# The zero-force theorem and the potential step in stretched H₂

The exchange-correlation potential exerts no net force on the electrons. We derive this theorem and use it to infer a step in the potential of a model H₂ molecule from four density values and one barrier height. Answer each question marked **Predict** before reading on.

## 1. The theorem

Take nonrelativistic electrons of mass $m$ and charge $-e$, with clamped nuclei and no magnetic field. All potentials are potential energies. The electrons move in $v_{\rm ext}(\mathbf r,t)$ and repel each other through $w=e^2/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$. We assume that wave functions decay fast enough for surface terms to vanish, and that a Kohn-Sham system reproduces the density $n(\mathbf r,t)$ at all times. Its orbitals obey

$$i\hbar\,\partial_t\varphi_k=\Big(-\frac{\hbar^2\nabla^2}{2m}+v_{\rm ext}+v_{\rm H}+v_{\rm xc}\Big)\varphi_k ,$$

where $v_{\rm H}=\int w\,n(\mathbf r',t)\,d^3r'$ and $v_{\rm xc}$ is multiplicative. Write $v_{\rm Hxc}=v_{\rm H}+v_{\rm xc}$.

**Predict.** Which terms of the interacting Hamiltonian can change the total momentum $\mathbf P$?

Ehrenfest's theorem gives $\dot{\mathbf P}=(i/\hbar)\langle[\hat H,\hat{\mathbf P}]\rangle$. The kinetic energy commutes with $\hat{\mathbf P}$. So does the repulsion, which is unchanged when all electrons are shifted together. The external potential remains. For the Kohn-Sham momentum $\mathbf P_s$ the same argument retains the whole one-electron potential:

$$\dot{\mathbf P}=-\int n\nabla v_{\rm ext}\,d^3r,\qquad \dot{\mathbf P}_s=-\int n\nabla(v_{\rm ext}+v_{\rm Hxc})\,d^3r. \tag{1}$$

**Predict.** The two systems share their density. Must they share their momentum?

They must. Each obeys a continuity equation $\partial_t n=-\nabla\cdot\mathbf j$ with its own particle current density $\mathbf j$. Integration by parts turns its momentum $m\int\mathbf j\,d^3r$ into $m\,\frac{d}{dt}\int\mathbf r\,n\,d^3r$, which the density fixes. Subtracting the two equations (1) therefore gives

$$\int n\nabla v_{\rm Hxc}\,d^3r=0. \tag{2}$$

The Hartree part, $\iint n(\mathbf r,t)\,n(\mathbf r',t)\,\nabla w\,d^3r\,d^3r'$, vanishes by itself, because $\nabla w$ changes sign when $\mathbf r$ and $\mathbf r'$ are exchanged. What is left is the **zero-force theorem**,

$$\int n(\mathbf r,t)\,\nabla v_{\rm xc}(\mathbf r,t)\,d^3r=0\quad\text{at all times}.$$

In both systems the first moment of the density, which is the electronic dipole divided by $-e$, then accelerates according to

$$m\,\frac{d^2}{dt^2}\int\mathbf r\,n\,d^3r=-\int n\nabla v_{\rm ext}\,d^3r .$$

## 2. The model and the data

Place the protons at $x=\pm R/2$, with $R$ = 7.0 Å. A static field of strength $\mathcal E$ = 0.20 V/Å points along $-x$. It adds $-e\mathcal Ex$ to $v_{\rm ext}$, so an electron's potential energy is lower at the right nucleus than at the left by $e\mathcal ER$ = 1.40 eV. Equation (2) holds at each instant, so the state need not be stationary; all values below refer to one instant.

Let $n(x)$ be the density integrated over the plane perpendicular to the bond. We assume that it is the sum of two atomic tails with positive decay constants $\kappa_L$ and $\kappa_R$:

$$n(x)=\frac{n_0}{2}\Big[e^{-2\kappa_L(x-x_0)}+e^{2\kappa_R(x-x_0)}\Big]=n_0\,e^{bu}\cosh u, \tag{3}$$

$$u=(\kappa_L+\kappa_R)(x-x_0),\qquad b=\frac{\kappa_R-\kappa_L}{\kappa_R+\kappa_L}.$$

We also assume that $v_{\rm Hxc}$ depends on $x$ alone and consists of a peak of height $U$ and a step of height $S$, with its zero on the left plateau:

$$v_{\rm Hxc}(x)=U\operatorname{sech}^2u+\frac S2\,(1+\tanh u). \tag{4}$$

These are fitting forms on which we impose Eq. (2), with the force integrals extended over all $x$. The inferred values belong to this model.

The following data are made for the exercise and rounded like the output of a calculation.

| Point $i$ | $x_i$ (Å) | $n_i$ (Å⁻¹) |
|---|---|---|
| 1 | −2.5 | 0.0465 |
| 2 | −1.5 | 0.00117 |
| 3 | 1.5 | 0.000838 |
| 4 | 2.5 | 0.0401 |

Each density has a relative standard deviation $\eta$ = 0.5 %. The maximum of $v_{\rm Hxc}$ lies $B$ = 14.3 eV above the left plateau, with standard deviation $\sigma_B$ = 0.1 eV. The five errors are independent and include rounding; the positions are taken as free of error.

There are five data and six unknowns: $n_0$, $x_0$, $\kappa_L$, $\kappa_R$, $U$ and $S$. The theorem supplies the sixth equation.

## 3. Balancing the forces

**Predict.** A step that rises to the right pushes electrons to the left. What sign of $b$ lets a positive peak cancel this force?

The peak pushes electrons outward on both flanks. Its net force points to the right if the right flank carries more density, and by Eq. (3) this requires $b>0$.

To find the balance, define $J=\int_{-\infty}^{\infty}e^{bu}\operatorname{sech}u\,du$, which is positive and, since $|b|<1$, finite. The two contributions to $-\int n\,v_{\rm Hxc}'\,dx$ are

$$F_{\rm step}=-\frac{n_0SJ}{2},\qquad F_{\rm peak}=2n_0U\int_{-\infty}^{\infty}e^{bu}\operatorname{sech}u\,\tanh u\,du=2n_0UbJ .$$

The last equality follows by parts from $(\operatorname{sech}u)'=-\operatorname{sech}u\tanh u$. Equation (2) sets the sum to zero, so

$$S=4bU. \tag{5}$$

With this relation Eq. (4) becomes $v_{\rm Hxc}=U[(1+b)^2-(\tanh u-b)^2]$. The maximum lies at $\tanh u=b$ and has the height $B=U(1+b)^2$. In terms of $\rho=\kappa_L/\kappa_R$ we have $b=(1-\rho)/(1+\rho)$, and hence

$$U=\frac B4(1+\rho)^2,\qquad S=B\,(1-\rho^2). \tag{6}$$

## 4. Inverting the data

**Predict.** Which combinations of the four densities isolate the decay constants?

Ratios on the same flank do, once the smaller exponential in Eq. (3) is dropped there. With $d=x_2-x_1=x_4-x_3$,

$$\ell_L=\ln\frac{n_1}{n_2}=2\kappa_Ld,\qquad \ell_R=\ln\frac{n_4}{n_3}=2\kappa_Rd .$$

The data give $\kappa_L$ = 1.8412 Å⁻¹ and $\kappa_R$ = 1.9341 Å⁻¹, so $\rho=\ell_L/\ell_R$ = 0.9520 and $b$ = 0.0246. The two inner points then fix

$$x_0=\frac{\ln(n_2/n_3)+2\kappa_Lx_2+2\kappa_Rx_3}{2(\kappa_L+\kappa_R)},\qquad n_0=2n_2\,e^{2\kappa_L(x_2-x_0)},$$

which are 0.081 Å and 6.9 × 10⁻⁶ Å⁻¹. Equation (6) yields $U$ = 13.62 eV and $S$ = 1.34 eV.

Two steps can now be checked. The dropped exponential is $e^{-2|u|}$ times the retained one. This ratio is largest at point 3, where it is 2.2 × 10⁻⁵, less than a hundredth of $\eta$. Ending both force integrals at the nuclei, instead of at infinity, changes $S/U$ by the fraction 6.3 × 10⁻⁵.

## 5. How the errors carry through

**Predict.** The relative error of $B$ is 0.70 %, larger than that of any one density. Does it dominate the error of $S$?

Work to first order in the errors. Since $\delta\ell_L=\delta n_1/n_1-\delta n_2/n_2$, and likewise on the right, each $\ell$ has variance $2\eta^2$. Each decay constant thus has the standard deviation $\eta/(\sqrt2\,d)$ = 0.0035 Å⁻¹. From $\delta\rho/\rho=\delta\ell_L/\ell_L-\delta\ell_R/\ell_R$ it follows that

$$\sigma_\rho=\sqrt2\,\eta\,\rho\,\sqrt{\ell_L^{-2}+\ell_R^{-2}},$$

which is 0.0025. An error that multiplies all four densities by the same factor cancels from $\rho$.

The errors of $B$ and $\rho$ are independent, so differentiating Eq. (6) gives

$$\sigma_U^2=\frac{(1+\rho)^4}{16}\,\sigma_B^2+\frac{B^2(1+\rho)^2}{4}\,\sigma_\rho^2,\qquad \sigma_S^2=(1-\rho^2)^2\sigma_B^2+4B^2\rho^2\sigma_\rho^2 .$$

The barrier contributes 0.0094 eV to $\sigma_S$ and the densities contribute 0.069 eV, to be added in quadrature. The densities dominate, because $S$ is proportional to the difference $1-\rho^2$ between two nearly equal numbers. The results are

**$U$ = (13.62 ± 0.10) eV and $S$ = (1.34 ± 0.07) eV.**

The step raises the right atom, which the field lowers. The ratio $S/(e\mathcal ER)$ is 0.96 ± 0.05, so within one standard deviation the model's step cancels the drop that the field produces between the nuclei.

The plot below shows $v_{\rm Hxc}$ of Eq. (4) and its two terms near the middle of the bond, for the inferred $U$ = 13.62 eV and $S$ = 1.34 eV; the nuclei, at $x$ = ±3.5 Å, lie outside the range shown. From the left plateau the potential rises to the barrier height $B$ = 14.3 eV and then falls to the right plateau, which lies close to the line marking $e\mathcal ER$ = 1.40 eV.

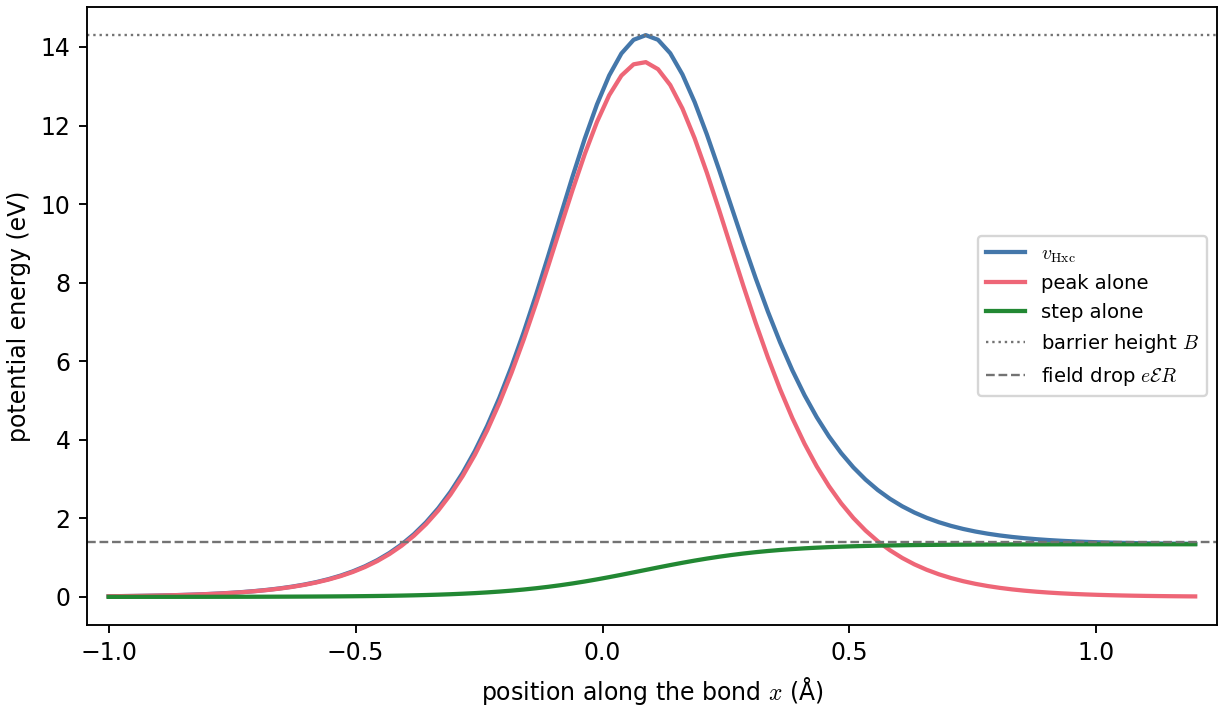

**Predict.** If the step were smaller, would its error shrink in proportion?

It would not. As $S\to0$ at fixed $B$, the ratio $\rho$ tends to 1 and both logarithms tend to a common value $\ell$. Then $\sigma_\rho\to2\eta/\ell$ and $\sigma_S\to4B\eta/\ell$. With $\ell$ equal to the mean of the two values found above, this limit is 0.076 eV. It falls in proportion to $\eta$ and, since $\ell$ is proportional to $d$, in inverse proportion to the spacing of the points on each flank.